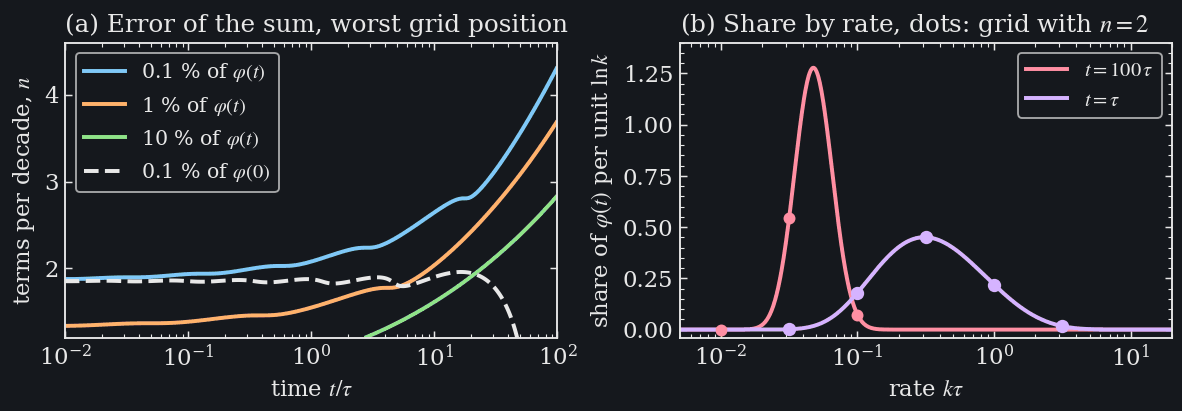

**Remark on the discharge current.** The authors approximate the decay of polarization in a short-circuited film, $\varphi(t)=e^{-\sqrt{t/\tau}}$, by a sum of exponentials whose rates $k$ are evenly spaced on a logarithmic scale, $n$ per decade. They conclude that $n=2$ gives the discharge *current* to within 1 % until just short of $10\,\tau$, where the orange line in panel (a) crosses $n=2$. I believe the conclusion, but it doesn't follow from the figure alone. Panel (a) bounds the error of $\varphi$. The current is proportional to $-d\varphi/dt$, and a small error in a function does not guarantee a small error in its slope.

What is needed is panel (b) redrawn for the current. Each exponential contributes to the slope in proportion to its rate, so the shares change as follows, up to normalization:

$$\text{polarization: } k^{-1/2}\,e^{-1/(4k\tau)-kt}\qquad \text{current: } k^{+1/2}\,e^{-1/(4k\tau)-kt}$$

Replacing $k$ by $1/(4\tau t k)$ exchanges the two terms in the exponent and turns one prefactor into the other. On the logarithmic rate axis, the current's curve is therefore the exact mirror image of the polarization's, reflected about $k\tau=1/(2\sqrt{t/\tau})$. For the purple curve the mirror stands at $k\tau=0.5$. Divide 0.25 by the position of the purple maximum and you have the maximum for the current, near $k\tau=0.8$.

An evenly spaced grid, taken at its worst position, does equally badly on a curve and on its mirror image. The three solid lines in panel (a) therefore hold for the current too, as errors relative to the current at that moment. This argument, or a direct calculation of the current's error, should be in the paper.

Two qualifications belong with it.

First, the equality concerns the worst grid position, not any particular grid. The pink dots show the difference at $t=100\,\tau$, well outside the claimed range. Add the heights of the two dots that stand clear of the baseline and multiply by the grid spacing, $(\ln 10)/2=1.15$. The sum recovers about 0.71 of the true polarization. For the current, multiply each height by its own $k\tau$ before adding, then by 1.15 and by $2\sqrt{t/\tau}=20$, the ratio of $\varphi$ to $-\tau\,d\varphi/dt$. Now only about 0.56 is recovered. The higher dot lies on the slow side of the peak, where a rate counts for less in the current. A check of one grid against the polarization therefore does not certify that grid for the current.

Second, the dashed line cannot be carried over. It measures the error against the initial polarization, and its plunge at late times reflects how little polarization is left to get wrong. The current has no such reference, because the slope of this $\varphi$ is infinite at $t=0$. In a real film a highest molecular rate keeps it finite, and the formula fails at times comparable with the inverse of that rate.

With the mirror argument added, I would accept this statement of the range:

- **Two terms per decade** give both polarization and current to 1 % from $0.01\,\tau$, where the plot begins, to about $9\,\tau$, wherever the grid is placed.
- **If 10 % is enough**, the range ends where the green line crosses $n=2$.
- **Four terms per decade** keep both within 1 % up to $100\,\tau$, since the orange line stays below 4 as far as it is drawn.

All three assume a grid long enough that its ends do not matter. The authors should state its limits; the fastest rate must lie well above the inverse of the earliest time used.